\section*{Diffusion-limited growth profile in plug flow}

A horizontal channel of height $H$ carries trimethylgallium in N$_2$ over a hot susceptor at $y=0$, below a cooled, inert ceiling at $y=H$. The susceptor starts at $x=0$, and the gas flows toward positive $x$. The goal is the gallium flux $J(x)$ onto the susceptor, and with it the growth rate.

\subsection*{Premises}

\begin{enumerate}
\item The state is steady and uniform across the channel width, and the pressure $p$ is uniform. The temperature depends on $y$ alone and equals $T_s$ at the susceptor.
\item The total molecular density is $c(y)=p/(k_BT(y))$. Plug flow here means that the total molecular flux density along $x$ has the same value $G$ at every height. There is no vertical bulk flow.
\item The product of $c$ and the local diffusivity is a constant $\Gamma$. Thermal diffusion and diffusion along $x$ are left out of the model.
\item Trimethylgallium and any gallium-bearing fragments carry one gallium atom per molecule and share one diffusivity. Gas reactions neither remove gallium nor join gallium atoms into one molecule. Let $X(x,y)$ be the total mole fraction of these carriers.
\item The gas enters with $X=X_0$ at all heights. The susceptor absorbs every carrier that reaches it, so $X=0$ there. The ceiling takes up none.
\end{enumerate}

Refer all quantities to the density at the susceptor, $c_s=p/(k_BT_s)$:
\begin{equation}
C=c_sX,\qquad C_0=c_sX_0,\qquad U=\frac{G}{c_s},\qquad D=\frac{\Gamma}{c_s}.
\label{eq:ref}
\end{equation}
Thus $U$ and $D$ are the velocity and diffusivity at temperature $T_s$. The cooled ceiling changes the local density, but $G$ and $\Gamma$ stay constant by premises 2 and 3.

\subsection*{Step 1: the balance}

\textbf{Predict:} which two fluxes must balance in a small rectangle of gas?

They are the flow $GX$ along $x$ and the diffusion flux $-\Gamma\,\partial X/\partial y$ along $y$. Gallium is conserved, so the divergence of the total flux vanishes:
\begin{equation}
\frac{\partial (GX)}{\partial x}-\frac{\partial}{\partial y}\left(\Gamma\frac{\partial X}{\partial y}\right)=0 .
\end{equation}
Since $G=c_sU$ and $\Gamma=c_sD$ are constants, this becomes
\begin{equation}
U\frac{\partial C}{\partial x}=D\frac{\partial^2 C}{\partial y^2},
\label{eq:pde}
\end{equation}
with the conditions
\begin{equation}
C(0,y)=C_0,\qquad C(x,0)=0,\qquad \left.\frac{\partial C}{\partial y}\right|_{y=H}=0 .
\label{eq:bc}
\end{equation}
Count $J$ as positive toward the susceptor, that is, along $-y$. Then
\begin{equation}
J(x)=\Gamma\left.\frac{\partial X}{\partial y}\right|_{y=0}=D\left.\frac{\partial C}{\partial y}\right|_{y=0}.
\label{eq:J}
\end{equation}

\subsection*{Step 2: the vertical modes}

Try $C=f(x)g(y)$ in \eqref{eq:pde} and divide by $Dfg$:
\begin{equation}
\frac{U}{D}\frac{f'}{f}=\frac{g''}{g}=-\mu .
\end{equation}
The left side depends on $x$ and the middle on $y$, so $\mu$ is a constant.

\textbf{Predict:} is $\mu$ positive or negative?

Multiply $-g''=\mu g$ by $g$ and integrate by parts. The boundary term vanishes because $g(0)=0$ and $g'(H)=0$:
\begin{equation}
\mu\int_0^H g^2\,dy=\int_0^H (g')^2\,dy .
\end{equation}
The right side is positive, since $g'=0$ everywhere together with $g(0)=0$ would give $g=0$. Hence $\mu=\lambda^2>0$. The condition at $y=0$ selects $g=\sin\lambda y$, and the ceiling requires $\cos\lambda H=0$:
\begin{equation}
\lambda_n=\frac{(2n+1)\pi}{2H},\qquad n=0,1,2,\dots
\label{eq:lam}
\end{equation}
The factor along the flow is $f=\exp(-\lambda_n^2Dx/U)$.

\subsection*{Step 3: matching the inlet}

The functions $\sin\lambda_ny$ are the eigenfunctions of a regular Sturm--Liouville problem. They are therefore orthogonal and complete on $0<y<H$ in the mean-square sense, and
\begin{equation}
C(x,y)=\sum_{n=0}^{\infty}a_n\sin(\lambda_ny)\,e^{-\lambda_n^2Dx/U}.
\label{eq:series}
\end{equation}
Two integrals fix $a_n$. Because $\sin 2\lambda_nH=0$ and $\cos\lambda_nH=0$,
\begin{equation}
\int_0^H\sin^2(\lambda_ny)\,dy=\frac H2,\qquad
\int_0^H\sin(\lambda_ny)\,dy=\frac1{\lambda_n}.
\end{equation}
Projecting $C(0,y)=C_0$ on mode $n$ gives
\begin{equation}
a_n=\frac{2}{H}\,\frac{C_0}{\lambda_n}=\frac{4C_0}{(2n+1)\pi}.
\label{eq:an}
\end{equation}

\subsection*{Step 4: the flux}

\textbf{Predict:} the coefficients $a_n$ fall as $1/(2n+1)$. Do the flux amplitudes fall too?

For $x\ge x_1>0$ the exponentials make the series and its termwise derivatives converge uniformly, so \eqref{eq:series} may be differentiated term by term. The derivative at $y=0$ brings down $\lambda_n$, which cancels the $1/\lambda_n$ in \eqref{eq:an}: $Da_n\lambda_n=2DC_0/H$ for every $n$. All modes start with equal flux amplitude, and \eqref{eq:J} becomes
\begin{equation}
\boxed{J(x)=\frac{2DC_0}{H}\sum_{n=0}^{\infty}\exp\left[-\frac{(2n+1)^2\pi^2Dx}{4UH^2}\right],\qquad x>0.}
\label{eq:result}
\end{equation}

\subsection*{Step 5: the far profile}

Define
\begin{equation}
\ell=\frac{4UH^2}{\pi^2D}
\label{eq:ell}
\end{equation}
and take the $n=0$ term out of the sum. Since $(2n+1)^2-1=4n(n+1)$,
\begin{equation}
J(x)=\frac{2DC_0}{H}e^{-x/\ell}\,[1+\varepsilon(x)],\qquad
\varepsilon(x)=\sum_{n=1}^{\infty}e^{-4n(n+1)x/\ell}.
\label{eq:far}
\end{equation}
For $n\ge1$, $4n(n+1)\ge8n$. A geometric series then bounds the correction:
\begin{equation}
0<\varepsilon(x)\le\frac{1}{e^{8x/\ell}-1}.
\label{eq:bound}
\end{equation}
As $x/\ell\to\infty$, $\varepsilon\to0$, so the far profile decays exponentially with length $\ell$.

\textbf{Predict:} what does doubling $H$ do to $\ell$ at fixed $U$ and $D$? By \eqref{eq:ell}, it multiplies $\ell$ by four.

\subsection*{Step 6: two checks}

\textbf{Gallium balance.} All terms of \eqref{eq:result} are positive, so the sum may be integrated term by term. With $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$,
\begin{equation}
\int_0^\infty J\,dx=\frac{2DC_0}{H}\,\ell\,\frac{\pi^2}{8}=UC_0H .
\end{equation}
This equals the gallium supplied per unit time and unit width, $GX_0H$.

\textbf{Leading edge.} Put $s=x/\ell$ and $t_n=(2n+1)\sqrt s$. The points $t_n$ have spacing $2\sqrt s$, so as $s\to0$ the sum $\sum_n 2\sqrt s\,e^{-t_n^2}$ tends to $\int_0^\infty e^{-t^2}dt=\sqrt\pi/2$. Therefore
\begin{equation}
J(x)\sim\frac{2DC_0}{H}\,\frac14\sqrt{\frac{\pi\ell}{x}}=C_0\sqrt{\frac{UD}{\pi x}}\qquad(x/\ell\to0).
\end{equation}
The height $H$ cancels: to leading order, the flux near the edge does not depend on the ceiling position.

\subsection*{Numerical illustration}

Take $T_s=$ 1300 K, $p=$ 10000 Pa, $H=$ 20 mm, $X_0=$ 0.0005 and $U=$ 1 m/s. The diffusivity at $T_s$ and $p$ is assumed to be $D=$ 10 cm$^2$/s. Each deposited gallium atom adds an assumed film volume $v=$ 0.02 nm$^3$, so the growth rate is $g=vJ$. The results below belong to this model.

The inlet concentration referred to $T_s$ is
\[
C_0=\frac{X_0p}{k_BT_s},
\]
which gives 2.79 × 10¹⁴ cm$^{-3}$. Equation \eqref{eq:ell} gives $\ell=$ 162 mm.

\textbf{Predict:} between $x=$ 100 mm and $x=$ 200 mm, will the growth rate fall faster or more slowly than $e^{-x/\ell}$?

Equation \eqref{eq:far} answers: $1+\varepsilon(x)$ itself decreases with $x$, so the fall is faster. Summing \eqref{eq:result} through $n=20$ gives:

\begin{center}
\begin{tabular}{ccc}
$x$ (mm) & $g$ (nm/s) & $100\,\varepsilon$ \\
\hline
100 & 0.303 & 0.719 \\
200 & 0.162 & 0.00517
\end{tabular}
\end{center}

The decay length inferred from these two growth rates is
\[
\ell_{\mathrm{two}}=\frac{x_2-x_1}{\ln(g_1/g_2)},
\]
where 1 and 2 label the first and second rows. It equals 160 mm, below $\ell=$ 162 mm, as predicted.

The plot below shows the growth rate $g(x)$ from \eqref{eq:result}, summed through $n=20$, together with its leading-edge and far forms, for fixed $T_s=$ 1300 K, $p=$ 10000 Pa, $X_0=$ 0.0005, $H=$ 20 mm, $U=$ 1 m/s, $D=$ 10 cm$^2$/s and $v=$ 0.02 nm$^3$. The full curve follows the $x^{-1/2}$ law near the edge and the exponential far downstream. It changes from one to the other around $x=\ell/2=$ 81 mm, where the two forms nearly touch.

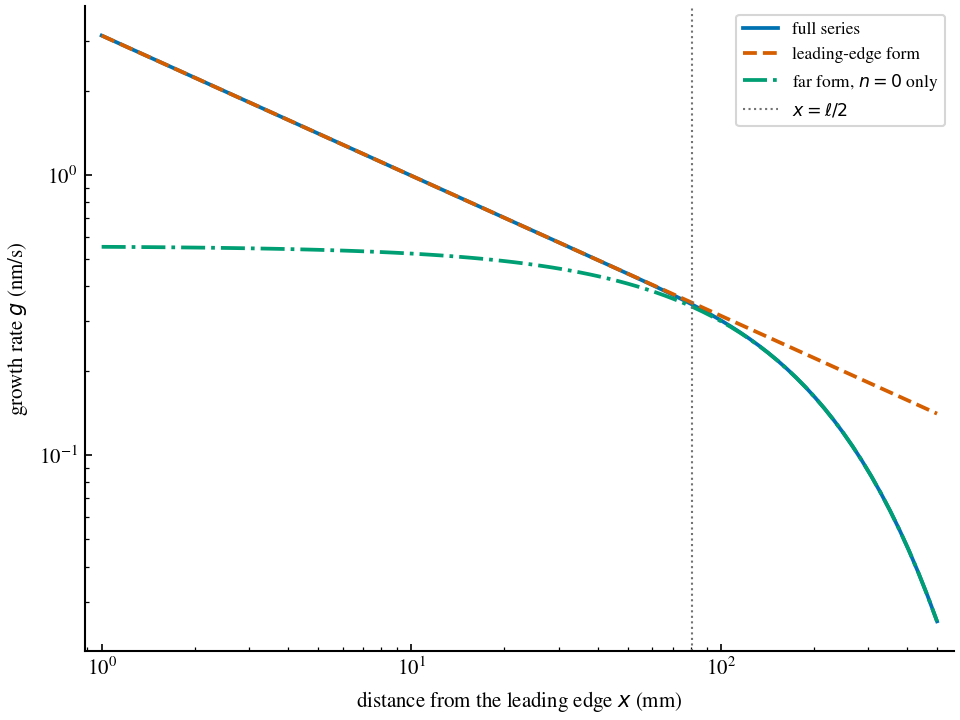

